# Does each face carry one flux?

**The balance.** I take a one-dimensional mesh of cross-section $A$ with fixed cell volumes $V_i$, $i=1,\dots,N$. The face flux $\Phi_{i+1/2}$ counts atoms per unit time, positive towards larger depth. For any quantity $X$ I write $\langle X\rangle_\theta=\theta X^{n+1}+(1-\theta)X^n$. The scheme is

$$V_i\,(C_i^{n+1}-C_i^n)=\Delta t\,\langle\Phi_{i-1/2}-\Phi_{i+1/2}\rangle_\theta .$$

When I sum over $i$, each interior flux appears once with each sign and cancels:

$$Q^{n+1}-Q^n=\Delta t\,\langle\Phi_{1/2}-\Phi_{N+1/2}\rangle_\theta,\qquad Q=\sum_i C_iV_i .$$

I used neither the mesh spacing, nor the size of $\Delta t$, nor the form of $D(C)$. If the solver leaves a residual $r_i$ (left side minus right side) in cell $i$, the right side gains $\sum_i r_i$. With sealed boundaries the dose therefore changes by at most $\sum_i|r_i|$ per step.

**Where the assumption enters.** It enters at the cancellation: what leaves cell $i$ must be what enters cell $i+1$. I now drop this. Let cell $i$ use $\Phi^-_{i+1/2}$ and cell $i+1$ use $\Phi^+_{i+1/2}$ at their common face. With the equations solved exactly, the same sum gives

$$Q^{n+1}-Q^n=\Delta t\,\Big\langle\Phi_{1/2}-\Phi_{N+1/2}+\sum_{i=1}^{N-1}\delta_{i+1/2}\Big\rangle_\theta,\qquad \delta=\Phi^+-\Phi^- .$$

**A way to break it.** Suppose I code the diffusion term as $D(C_i)$ times the second difference of $C$, on a uniform mesh of width $h$. Each cell then applies its own diffusivity $D_i=D(C_i)$ to its interior faces, so

$$\delta_{i+1/2}=-\frac{A}{h}\,(D_{i+1}-D_i)(C_{i+1}-C_i).$$

For smooth $C$ and $D(C)$, each difference is $h$ times a derivative to leading order, so one face contributes $-A\,h\,D'(C)\,(\partial_xC)^2$. The number of faces grows as $1/h$. The sum therefore has a finite limit:

$$\frac1A\sum_i\delta_{i+1/2}\;\to\;-\int D'(C)\,(\partial_x C)^2\,dx\qquad(h\to0).$$

This is the leading correction, and where the integral is nonzero, mesh refinement does not remove it. The continuum identity shows why:

$$D\,\partial_x^2C=\partial_x(D\,\partial_xC)-D'(C)(\partial_xC)^2 .$$

The code solves an equation with a spurious sink where $D'>0$ and a spurious source where $D'<0$, wherever the profile has a slope. For constant $D$ the defect vanishes, so a constant-$D$ dose test cannot reveal this mistake.

**Size for an antimony-type profile.** I use a model donor in silicon, with the assumed law $D=D_0(1+C/C_r)$, assumed $D_0=$ 10⁻¹⁴ $\mathrm{cm^2/s}$ and assumed $C_r=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$. The numbers below belong to this model.

The starting profile is $C=C_s\,e^{-x^2/(2\sigma^2)}$ with $C_s=$ 10¹⁹ $\mathrm{cm^{-3}}$ and $\sigma=$ 100 nm. The mesh reaches a sealed face at 800 nm. At the surface I prescribe an outward evaporation flux $J=$ 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$, so $\Phi_{1/2}=-AJ$.

The spurious sink vanishes at the surface, where the profile is flat, and is strongest at $x=\sigma$, where the coded term is zero although the conservative one is positive. The curves show both terms and their difference in the continuum limit for the starting profile, with $C_s=$ 10¹⁹ $\mathrm{cm^{-3}}$, $\sigma=$ 100 nm, $D_0=$ 10⁻¹⁴ $\mathrm{cm^2/s}$ and $C_r=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$ held fixed.

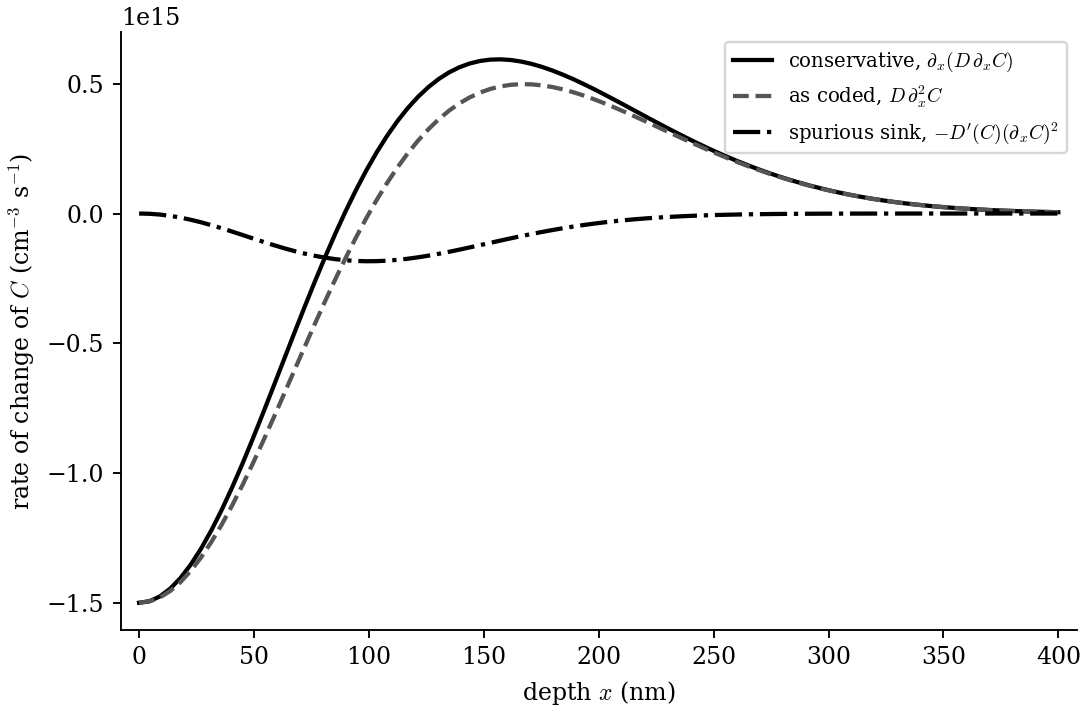

For this law the false loss per area and time is

$$S_h=\frac{D_0}{C_r h}\sum_{i=1}^{N-1}(C_{i+1}-C_i)^2 .$$

Every term is non-negative, so the mistake cannot add dopant here. For $h\to0$ and a mesh depth sent to infinity, $\int_0^\infty(\partial_xC)^2dx=\sqrt\pi\,C_s^2/(4\sigma)$ gives

$$S_0=\frac{\sqrt\pi\,D_0C_s^2}{4\,\sigma\,C_r}.$$

I evaluate the sum with the profile sampled at the cell centres:

| $h$ (nm) | false loss ($\mathrm{cm^{-2}\,s^{-1}}$) |
|---|---|
| 20 | 2.2045 × 10⁹ |
| 10 | 2.2128 × 10⁹ |
| 5 | 2.2149 × 10⁹ |
| limit $S_0$ | 2.2156 × 10⁹ |

Over these meshes the loss rises towards $S_0$ as I refine. On the finest one it is 22.1 % of the prescribed evaporation flux.

As a direct check I take one explicit step, $\theta=0$, of 1 s on that mesh and add up the cell updates. The dose per area falls by 1.2215 × 10¹⁰ $\mathrm{cm^{-2}}$, while the boundary accounts for 1.0000 × 10¹⁰ $\mathrm{cm^{-2}}$. If I read this fall as evaporation, I infer a flux of 1.2215 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$ instead of the one I prescribed.

**Repair.** I compute one diffusivity per face, for instance $\tfrac12(D_i+D_{i+1})$, and give the resulting flux to both neighbours with opposite signs. Then $\delta=0$ at every interior face. The same explicit step now removes 1.0000 × 10¹⁰ $\mathrm{cm^{-2}}$, which is $J\Delta t$.